\section*{Asymptotic kernel and $C_6$ coefficient of the van der Waals density functional}

\subsection*{Problem}

The nonlocal correlation energy $E_c^{\mathrm{nl}}$ of the functionals vdW-DF and vdW-DF2 is defined by premises P1 to P4 below, and P5 specifies a pair of separated fragments.

\begin{enumerate}
\item[(a)] Reduce $E_c^{\mathrm{nl}}$ to a double integral over the density with a kernel $\phi(d,d')$.
\item[(b)] Find the limiting form of $\phi$ for large $d$ and $d'$.
\item[(c)] Obtain the coefficient $C_6$ of two fragments and bring it into Casimir--Polder form.
\item[(d)] Find how $C_6$ scales with the local wave number $q_0$, and compare the two functionals.
\item[(e)] Evaluate $C_6$ for a model of the H$_2$ dimer.
\end{enumerate}

\subsection*{Premises and conventions}

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr ($a_0$) and energies in hartree ($E_h$). The electron density $n(\mathbf r)$ is spin-unpolarised. Response functions are taken at the imaginary frequency $iu$ with $u\ge0$. A hat marks a unit vector, and $\simeq$ means that the ratio of the two sides tends to 1 in the stated limit.

\textbf{P1 (energy).} The nonlocal correlation energy is defined by an expression of second order in a response function $S$,
\begin{equation}\label{eq:E}
E_c^{\mathrm{nl}}=\int_0^\infty\frac{du}{4\pi}\int\frac{d^3k}{(2\pi)^3}\int\frac{d^3k'}{(2\pi)^3}
\left[1-(\hat{\mathbf k}\cdot\hat{\mathbf k}')^2\right]S_{\mathbf k\mathbf k'}(iu)\,S_{\mathbf k'\mathbf k}(iu).
\end{equation}
The integrals over $u$ and over the directions of the wave vectors are done before those over their magnitudes.

\textbf{P2 (plasmon-pole response).} With a local mode frequency $\omega_k(\mathbf r)$,
\begin{equation}\label{eq:S}
S_{\mathbf k\mathbf k'}(iu)=4\pi\int d^3r\,e^{-i(\mathbf k-\mathbf k')\cdot\mathbf r}\,n(\mathbf r)\,
g\big(u;\omega_k(\mathbf r),\omega_{k'}(\mathbf r)\big),
\end{equation}
\begin{equation}\label{eq:g}
g(u;w,x)=\mathrm{Re}\,\frac{1}{(w+iu)(x-iu)}=\frac{wx+u^2}{(w^2+u^2)(x^2+u^2)}.
\end{equation}

\textbf{P3 (dispersion).} The mode frequency is
\begin{equation}\label{eq:disp}
\omega_k(\mathbf r)=\frac{k^2}{2h\big(k/q_0(\mathbf r)\big)},\qquad h(v)=1-e^{-\gamma v^2},\qquad \gamma=\frac{4\pi}{9}.
\end{equation}

\textbf{P4 (local wave number).} With $k_F=(3\pi^2n)^{1/3}$ and the reduced gradient $s=|\nabla n|/(2k_Fn)$,
\begin{equation}\label{eq:q0}
q_0=k_F\left(1-\frac{Z}{9}s^2\right)-\frac{4\pi}{3}\,\varepsilon_c(n),
\end{equation}
where $\varepsilon_c(n)<0$ is the correlation energy per electron of the local density approximation. The nonlocal correlation energies of the two functionals differ through the defining constant $Z$, which is $Z_1=-0.8491$ in vdW-DF and $Z_2=-1.887$ in vdW-DF2. Both values are negative, so $q_0>0$.

\textbf{P5 (fragments).} Two fragments $A$ and $B$ occupy bounded, disjoint regions whose centres are a distance $D$ apart. Each carries a rigid density that does not change with $D$, and in each region $q_0$ lies between two positive constants.

\subsection*{Solution (a): the kernel}

\textbf{Step 1. Insert the response function.} Put $\mathbf R=\mathbf r-\mathbf r'$ and $R=|\mathbf R|>0$, and abbreviate
\begin{equation}\label{eq:wxyz}
w=\omega_k(\mathbf r),\quad x=\omega_{k'}(\mathbf r),\quad y=\omega_k(\mathbf r'),\quad z=\omega_{k'}(\mathbf r').
\end{equation}
The function $g$ is symmetric in its last two arguments, so \eqref{eq:S} gives
\begin{equation}\label{eq:SS}
S_{\mathbf k\mathbf k'}S_{\mathbf k'\mathbf k}=(4\pi)^2\int d^3r\int d^3r'\,n(\mathbf r)\,n(\mathbf r')\,
e^{-i(\mathbf k-\mathbf k')\cdot\mathbf R}\,g(u;w,x)\,g(u;y,z).
\end{equation}
The frequency appears in the two factors $g$, and the directions appear in the exponential and in the bracket of \eqref{eq:E}. The two integrations can therefore be done separately.

\textbf{Step 2. Integrate over frequency.} For positive $w\ne y$, partial fractions and $\int_0^\infty du/(w^2+u^2)=\pi/(2w)$ give
\begin{equation}\label{eq:basic}
\int_0^\infty\frac{du}{(w^2+u^2)(y^2+u^2)}=\frac{1}{y^2-w^2}\left(\frac{\pi}{2w}-\frac{\pi}{2y}\right)=\frac{\pi}{2wy(w+y)},
\end{equation}
and the final form extends to $w=y$ by continuity. Since $w(x^2+u^2)+x(w^2+u^2)=(w+x)(wx+u^2)$, equation \eqref{eq:g} can be written as
\begin{equation}
g(u;w,x)=\frac{1}{w+x}\left[\frac{w}{w^2+u^2}+\frac{x}{x^2+u^2}\right].
\end{equation}
The product of two such brackets has four terms. By \eqref{eq:basic}, the term containing $w$ and $y$ integrates to $\pi/[2(w+y)]$, and the other three follow by renaming. Hence
\begin{equation}
\int_0^\infty du\,g(u;w,x)\,g(u;y,z)=\pi\,T(w,x,y,z),
\end{equation}
\begin{equation}\label{eq:T}
T(w,x,y,z)=\frac{1}{2(w+x)(y+z)}\left[\frac{1}{w+y}+\frac{1}{w+z}+\frac{1}{x+y}+\frac{1}{x+z}\right].
\end{equation}
The function $T$ is homogeneous of degree $-3$ and is unchanged when the pair $(w,x)$ is exchanged with $(y,z)$.

\textbf{Step 3. Average over directions.} In terms of the Legendre polynomial $P_2$,
\begin{equation}
1-(\hat{\mathbf k}\cdot\hat{\mathbf k}')^2=\tfrac23\left[1-P_2(\hat{\mathbf k}\cdot\hat{\mathbf k}')\right].
\end{equation}
For any fixed unit vector $\hat{\mathbf e}$, the partial-wave expansion of a plane wave and the addition theorem give the average over $\hat{\mathbf k}$,
\begin{equation}\label{eq:pw}
\left\langle P_l(\hat{\mathbf k}\cdot\hat{\mathbf e})\,e^{\mp i\mathbf k\cdot\mathbf R}\right\rangle=(\mp i)^l\,j_l(kR)\,P_l(\hat{\mathbf e}\cdot\hat{\mathbf R}).
\end{equation}
The spherical Bessel functions needed are
\begin{equation}\label{eq:j}
j_0(a)=\frac{\sin a}{a},\qquad j_2(a)=\left(\frac{3}{a^3}-\frac1a\right)\sin a-\frac{3\cos a}{a^2}.
\end{equation}
The constant term in the bracket yields $j_0(kR)\,j_0(k'R)$. In the $P_2$ term, the average over $\hat{\mathbf k}$ with $\hat{\mathbf e}=\hat{\mathbf k}'$ yields $-j_2(kR)P_2(\hat{\mathbf k}'\cdot\hat{\mathbf R})$. A second use of \eqref{eq:pw}, for $\hat{\mathbf k}'$ with $\hat{\mathbf e}=\hat{\mathbf R}$, turns this into $+j_2(kR)\,j_2(k'R)$. The full average is therefore $W(kR,k'R)$, with
\begin{equation}\label{eq:W}
W(a,b)=\tfrac23\left[j_0(a)\,j_0(b)-j_2(a)\,j_2(b)\right].
\end{equation}

\textbf{Step 4. Collect the factors.} Equation \eqref{eq:E} supplies $1/[4\pi(2\pi)^6]$, equation \eqref{eq:SS} supplies $(4\pi)^2$, the frequency integral supplies $\pi$, and the two solid angles supply $(4\pi)^2$. Their product is $1/\pi^2$. Thus
\begin{equation}\label{eq:Ephi}
E_c^{\mathrm{nl}}=\frac12\int d^3r\int d^3r'\,n(\mathbf r)\,\phi\,n(\mathbf r'),
\end{equation}
\begin{equation}\label{eq:phik}
\phi=\frac{2}{\pi^2}\int_0^\infty k^2\,dk\int_0^\infty k'^2\,dk'\;W(kR,k'R)\,F(k,k'),
\end{equation}
where $F(k,k')$ is $T$ evaluated at the frequencies \eqref{eq:wxyz}.

Write $q_0=q_0(\mathbf r)$ and $q_0'=q_0(\mathbf r')$, and introduce
\begin{equation}
d=q_0R,\qquad d'=q_0'R,\qquad a=kR,\qquad b=k'R.
\end{equation}
By \eqref{eq:disp}, $\omega_k(\mathbf r)=\nu(a)/R^2$ with $\nu(a)=a^2/[2h(a/d)]$, and $\omega_k(\mathbf r')=\nu'(a)/R^2$ with $\nu'(a)=a^2/[2h(a/d')]$. The homogeneity of $T$ produces a factor $R^6$, which cancels the factor $R^{-6}$ from the two measures:
\begin{equation}\label{eq:phid}
\phi(d,d')=\frac{2}{\pi^2}\int_0^\infty a^2\,da\int_0^\infty b^2\,db\;W(a,b)\,T\big(\nu(a),\nu(b),\nu'(a),\nu'(b)\big).
\end{equation}
The kernel depends on the two points through $d$ and $d'$, and the exchange symmetry of $T$ makes it symmetric in them.

\subsection*{Solution (b): the limit of large $d$ and $d'$}

Letting $d,d'\to\infty$ at a fixed ratio is the same as letting $R\to\infty$ at fixed $q_0$ and $q_0'$. We use the form \eqref{eq:phik}, in which $F$ does not depend on $R$.

\textbf{Step 5. Smoothness and decay of $F$.} With $t=\gamma k^2/q_0^2$, the dispersion \eqref{eq:disp} reads
\begin{equation}\label{eq:om0}
\omega_k=\omega_0\,\frac{t}{1-e^{-t}},\qquad \omega_0=\frac{q_0^2}{2\gamma}=\frac{9q_0^2}{8\pi}.
\end{equation}
The function $t/(1-e^{-t})$ is smooth and positive and tends to 1 as $t\to0$, so $\omega_0$ is the mode frequency at zero wave number. The function exceeds $t$ by $t/(e^t-1)$, which decays exponentially at large $t$ together with its derivatives. Consequently $\omega_k$ is a smooth, even function on the whole real $k$ axis. It lies between two positive multiples of $1+k^2$, and each of its derivatives is bounded by a multiple of $1+k^2$.

It follows that $F$ is smooth and even in $k$ and in $k'$. By \eqref{eq:T} it is built from reciprocals of sums of two frequencies, and differentiating such a reciprocal multiplies it by a bounded factor. Thus $F$ and each of its partial derivatives is bounded in magnitude by an expression
\begin{equation}\label{eq:bound}
\frac{K}{(1+k^2+k'^2)^2}\left[\frac{1}{1+k^2}+\frac{1}{1+k'^2}\right]\le\frac{2K}{(1+k^2)^{3/2}(1+k'^2)^{3/2}},
\end{equation}
with a constant $K$ that depends on the order of the derivative. The inequality uses $(1+k^2+k'^2)^2\ge(1+k^2)^{1/2}(1+k'^2)^{3/2}$ for the first term and the same relation with $k$ and $k'$ exchanged for the second. The right side remains integrable after multiplication by $(1+|k|)(1+|k'|)$.

\textbf{Step 6. Remove the rapidly decaying terms.} From \eqref{eq:j},
\begin{equation}\label{eq:split}
k^2j_0(kR)=\frac{k\sin kR}{R},\qquad
k^2j_2(kR)=\frac{3}{R^3}\,\frac{\sin kR}{k}-\frac{k\sin kR}{R}-\frac{3\cos kR}{R^2}.
\end{equation}
Insert these expressions and their counterparts for $k'$ into \eqref{eq:phik}, and multiply out. By \eqref{eq:bound}, every resulting integral converges absolutely.

Consider a term that contains $k\sin kR$ or $\cos kR$. Its integrand is even in $k$, so the integral over $k>0$ is half the integral over the whole axis. Integrate by parts $m$ times in $k$, differentiating $kF$ or $F$ and integrating the trigonometric function. Each integration gives a factor $1/R$, the boundary terms at infinity vanish, and the remaining integral converges by \eqref{eq:bound}. The accompanying function of $k'$ is bounded by $k'$, by 1, or, in the case of $\sin(k'R)/k'$, by $R$. The term is therefore $O(R^{1-m})$ for every $m$, which means that it falls faster than any power of $1/R$. The same argument applies to a term that contains $k'\sin k'R$ or $\cos k'R$.

This disposes of the whole product $j_0j_0$, and of every part of $j_2j_2$ except the product of the two first terms. The coefficient of that product is $(2/\pi^2)(-2/3)(9/R^6)$, so that for every $m$
\begin{equation}\label{eq:J}
\phi=-\frac{12}{\pi^2R^6}\,J(R)+O(R^{-m}),\qquad
J(R)=\int_0^\infty dk\int_0^\infty dk'\,\frac{\sin kR}{k}\,\frac{\sin k'R}{k'}\,F(k,k').
\end{equation}

\textbf{Step 7. Take the limit of $J$.} The sine integral $\mathrm{Si}(a)=\int_0^a(\sin v/v)\,dv$ is bounded, vanishes at $a=0$ and tends to $\pi/2$ as $a\to\infty$. Since $\sin(kR)/k$ is the $k$ derivative of $\mathrm{Si}(kR)$, one integration by parts in each variable gives
\begin{equation}
J(R)=\int_0^\infty dk\int_0^\infty dk'\,\mathrm{Si}(kR)\,\mathrm{Si}(k'R)\,\frac{\partial^2F}{\partial k\,\partial k'}.
\end{equation}
The boundary terms vanish at zero because $\mathrm{Si}(0)=0$, and at infinity because of \eqref{eq:bound}. The same bound supplies an integrable majorant that is independent of $R$. By the dominated convergence theorem,
\begin{equation}\label{eq:Jlim}
\lim_{R\to\infty}J(R)=\frac{\pi^2}{4}\int_0^\infty dk\int_0^\infty dk'\,\frac{\partial^2F}{\partial k\,\partial k'}=\frac{\pi^2}{4}\,F(0,0).
\end{equation}
At $k=k'=0$ the frequencies are $w=x=\omega_0$ and $y=z=\omega_0'$, where $\omega_0'=q_0'^2/(2\gamma)$. Equation \eqref{eq:T} then gives
\begin{equation}\label{eq:F00}
F(0,0)=\frac{1}{2(2\omega_0)(2\omega_0')}\,\frac{4}{\omega_0+\omega_0'}=\frac{1}{2\omega_0\omega_0'(\omega_0+\omega_0')}.
\end{equation}

\textbf{Step 8. Assemble the result.} Equations \eqref{eq:J} and \eqref{eq:Jlim} give $\phi\simeq-3F(0,0)/R^6$, that is,
\begin{equation}\label{eq:asom}
\phi\simeq-\frac{3}{2\,\omega_0\omega_0'(\omega_0+\omega_0')}\,\frac{1}{R^6}.
\end{equation}
By \eqref{eq:om0}, $\omega_0R^2=d^2/(2\gamma)$ and $\omega_0'R^2=d'^2/(2\gamma)$. The three frequency factors absorb $R^6$ and leave the constant $\tfrac32(2\gamma)^3=12\gamma^3$:
\begin{equation}\label{eq:asym}
\boxed{\;\phi(d,d')\simeq-\frac{12\,(4\pi/9)^3}{d^2\,d'^2\,(d^2+d'^2)}\;}
\end{equation}
The numerator equals 32.67. This result holds under P1 to P4 for $d,d'\to\infty$ at a fixed ratio. The constants $K$ in \eqref{eq:bound} can be chosen in common for all $q_0$ and $q_0'$ between two positive limits, so the convergence of $R^6\phi$ is uniform in such a range.

\subsection*{Solution (c): $C_6$ and the Casimir--Polder form}

\textbf{Step 9. Separate the interaction energy.} Under P5, the integral \eqref{eq:Ephi} splits into four parts according to the regions in which $\mathbf r$ and $\mathbf r'$ lie. The two parts with both points in one fragment do not change with $D$. The two mixed parts are equal by the symmetry of $\phi$, and their sum cancels the factor $\tfrac12$:
\begin{equation}
\Delta E_c^{\mathrm{nl}}=\int_Ad^3r\int_Bd^3r'\,n(\mathbf r)\,\phi(d,d')\,n(\mathbf r').
\end{equation}
Because the regions are bounded, $R/D\to1$ uniformly as $D\to\infty$. The uniform limit \eqref{eq:asom} may then be taken under the integrals, which gives $\Delta E_c^{\mathrm{nl}}\simeq-C_6/D^6$ with
\begin{equation}\label{eq:C6om}
C_6=\frac32\int_Ad^3r\int_Bd^3r'\,\frac{n(\mathbf r)\,n(\mathbf r')}{\omega_0\omega_0'(\omega_0+\omega_0')}.
\end{equation}
The integrand is positive, so the interaction at long range is attractive.

\textbf{Step 10. Factorise the double integral.} Equation \eqref{eq:basic}, read from right to left, states that
\begin{equation}
\frac{3}{2\,\omega_0\omega_0'(\omega_0+\omega_0')}=\frac3\pi\int_0^\infty\frac{du}{(\omega_0^2+u^2)(\omega_0'^2+u^2)}.
\end{equation}
Insert this into \eqref{eq:C6om}. All factors are positive, so Tonelli's theorem allows the frequency integral to be done last. At fixed $u$ the two spatial integrals separate:
\begin{equation}\label{eq:CP}
\boxed{\;C_6=\frac3\pi\int_0^\infty\alpha_A(iu)\,\alpha_B(iu)\,du,\qquad
\alpha_X(iu)=\int_Xd^3r\,\frac{n(\mathbf r)}{\omega_0(\mathbf r)^2+u^2}\;}
\end{equation}
Here $X$ stands for $A$ or $B$, and $\omega_0=9q_0^2/(8\pi)$. This is the Casimir--Polder formula for the nonretarded, second-order dipole--dipole interaction of two systems with isotropic polarisabilities $\alpha_A$ and $\alpha_B$.

Three consequences follow from the form of $\alpha_X$. First, $g(u;\omega_0,\omega_0)=1/(\omega_0^2+u^2)$, so $4\pi\alpha_X$ is the limit of the response function \eqref{eq:S} of fragment $X$ at $\mathbf k=\mathbf k'=0$. Second, $u^2\alpha_X(iu)$ tends to $\int_Xn\,d^3r$ as $u\to\infty$, so the polarisability obeys the $f$-sum rule with the electron number of the fragment. Third, a rigid rotation of a fragment carries $n$ and $\omega_0$ along with it and leaves $\alpha_X$ unchanged. The $C_6$ of these functionals is therefore independent of the orientations of the fragments, whatever their shape.

\subsection*{Solution (d): scaling, and vdW-DF against vdW-DF2}

\textbf{Step 11. Scaling with $q_0$.} Substituting \eqref{eq:om0} into \eqref{eq:C6om} gives
\begin{equation}\label{eq:C6q}
C_6=\int_Ad^3r\int_Bd^3r'\,n(\mathbf r)\,n(\mathbf r')\,c(q_0,q_0'),\qquad
c(q_0,q_0')=\frac{12\gamma^3}{q_0^2\,q_0'^2\,(q_0^2+q_0'^2)}.
\end{equation}
The pair coefficient $c$ decreases strictly in each argument, and for $\lambda>0$ it satisfies
\begin{equation}\label{eq:scale}
c(\lambda q_0,\lambda q_0')=\lambda^{-6}\,c(q_0,q_0'),\qquad c(q_0,q_0)=\frac{6\gamma^3}{q_0^6}.
\end{equation}
Two volume elements with equal $q_0$ thus contribute in proportion to $q_0^{-6}$. Multiplying $q_0$ by $\lambda$ throughout both fragments, at fixed density, multiplies $C_6$ by $\lambda^{-6}$.

\textbf{Step 12. Compare the functionals.} Evaluate both functionals on the same density with the same $\varepsilon_c$. Label vdW-DF by $(1)$ and vdW-DF2 by $(2)$, and put $\rho=Z_2/Z_1=2.22$. From \eqref{eq:q0},
\begin{equation}
q_0^{(2)}-q_0^{(1)}=\frac{|Z_2|-|Z_1|}{9}\,k_Fs^2\ge0,\qquad
\rho\,q_0^{(1)}-q_0^{(2)}=(\rho-1)\left(k_F-\frac{4\pi}{3}\varepsilon_c\right)>0.
\end{equation}
Hence $q_0^{(1)}\le q_0^{(2)}<\rho\,q_0^{(1)}$ at every point, and the first inequality is strict wherever $\nabla n\ne0$. The monotonicity of $c$ and the scaling \eqref{eq:scale} carry these inequalities over to the integral \eqref{eq:C6q}. If the density gradient is nonzero in some finite volume,
\begin{equation}\label{eq:ineq}
\boxed{\;1<\frac{C_6^{(1)}}{C_6^{(2)}}<\rho^6\;}
\end{equation}
At a given density, $C_6$ therefore drops from vdW-DF to vdW-DF2, by a factor that is less than $\rho^6=120$.

\subsection*{Solution (e): a model H$_2$ dimer}

\textbf{Step 13. Specify the model.} Each molecule is represented by two electrons in one spherical orbital centred on the bond midpoint,
\begin{equation}
n(r)=\frac{2\zeta^3}{\pi}\,e^{-2\zeta r},\qquad \int_0^\infty4\pi r^2\,n(r)\,dr=2,
\end{equation}
with the assumed exponent $\zeta=1.1\,a_0^{-1}$. For the local correlation energy we take the Wigner form
\begin{equation}
\varepsilon_c=-\frac{c_1}{r_s+c_2},\qquad r_s=\left(\frac{3}{4\pi n}\right)^{1/3},
\end{equation}
with the assumed values $c_1=0.44$ and $c_2=7.8$ in atomic units. The numbers below rest on these assumptions and belong to the model.

Since $|\nabla n|=2\zeta n$, the reduced gradient is $s=\zeta/k_F$, and \eqref{eq:q0} becomes
\begin{equation}\label{eq:qmodel}
q_0(r)=k_F+\frac{|Z|\,\zeta^2}{9k_F}+\frac{4\pi}{3}\,\frac{c_1}{r_s+c_2}.
\end{equation}
To meet P5, each density is counted inside a sphere of finite radius, and this radius is sent to infinity after the limit $D\to\infty$. The first two terms of \eqref{eq:qmodel} have the constant product $|Z|\zeta^2/9$, so the inequality of the arithmetic and geometric means gives $q_0>\tfrac23\zeta\sqrt{|Z|}$. The pair coefficient $c$ is therefore bounded, and \eqref{eq:C6q} converges as the spheres grow.

\textbf{Step 14. Evaluate.} Equation \eqref{eq:qmodel} gives the following local values. By \eqref{eq:scale}, the last column is the factor by which vdW-DF2 reduces the contribution of two volume elements that both lie at the radius $r$ in their molecules.

\begin{center}
\begin{tabular}{cccc}
\hline
$r/a_0$ & $q_0^{(1)}a_0$ & $q_0^{(2)}a_0$ & $\big(q_0^{(2)}/q_0^{(1)}\big)^6$\\
\hline
1 & 1.69 & 1.79 & 1.41\\
2 & 1.02 & 1.22 & 3.03\\
3 & 0.811 & 1.24 & 12.9\\
\hline
\end{tabular}
\end{center}

With $d^3r=4\pi r^2dr$, the coefficient $C_6$ is computed numerically in two ways: from the double radial integral \eqref{eq:C6q}, and from the frequency integral \eqref{eq:CP} with $\alpha_A=\alpha_B=\alpha$. The last row is the leading term of the interaction at $D=12\,a_0$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & vdW-DF & vdW-DF2\\
\hline
$\alpha(0)$ in $a_0^3$ & 7.51 & 3.16\\
$C_6$ from \eqref{eq:C6q} in $E_ha_0^6$ & 15.8 & 5.02\\
$C_6$ from \eqref{eq:CP} in $E_ha_0^6$ & 15.8 & 5.02\\
$-C_6/D^6$ in meV & −0.144 & −0.0457\\
\hline
\end{tabular}
\end{center}

The two routes agree, as Step 10 requires. For the model H$_2$ dimer the ratio is $C_6^{(1)}/C_6^{(2)}=3.14$, which lies within the bounds \eqref{eq:ineq}. By the sixth-power law \eqref{eq:scale}, this drop equals the one produced by a uniform increase of $q_0$ by 21 per cent.

Where in the molecule does the difference between the two functionals arise? The plot shows the radial integrand $4\pi r^2n/\omega_0^2$ of the static polarisability for the model density with $\zeta=1.1\,a_0^{-1}$, so that the areas under the curves are $\alpha(0)=7.51\,a_0^3$ for vdW-DF and $3.16\,a_0^3$ for vdW-DF2. The curves nearly coincide close to the centre and separate farther out, where the gradient term of $q_0$ grows as $1/k_F$ and the larger $|Z|$ of vdW-DF2 suppresses the response of the density tail more strongly.

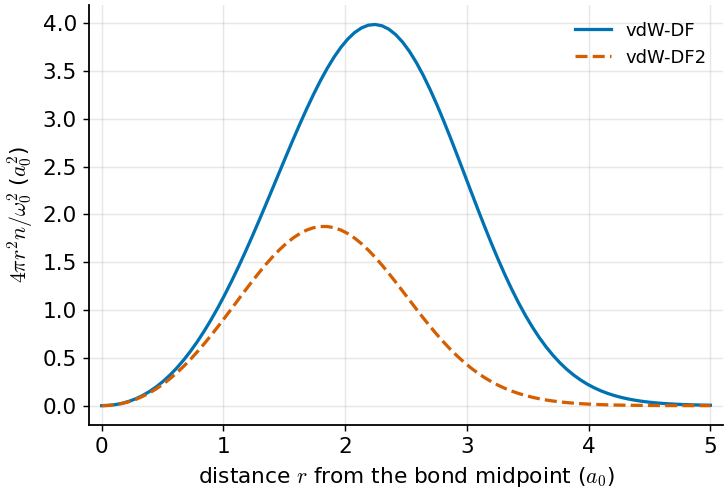

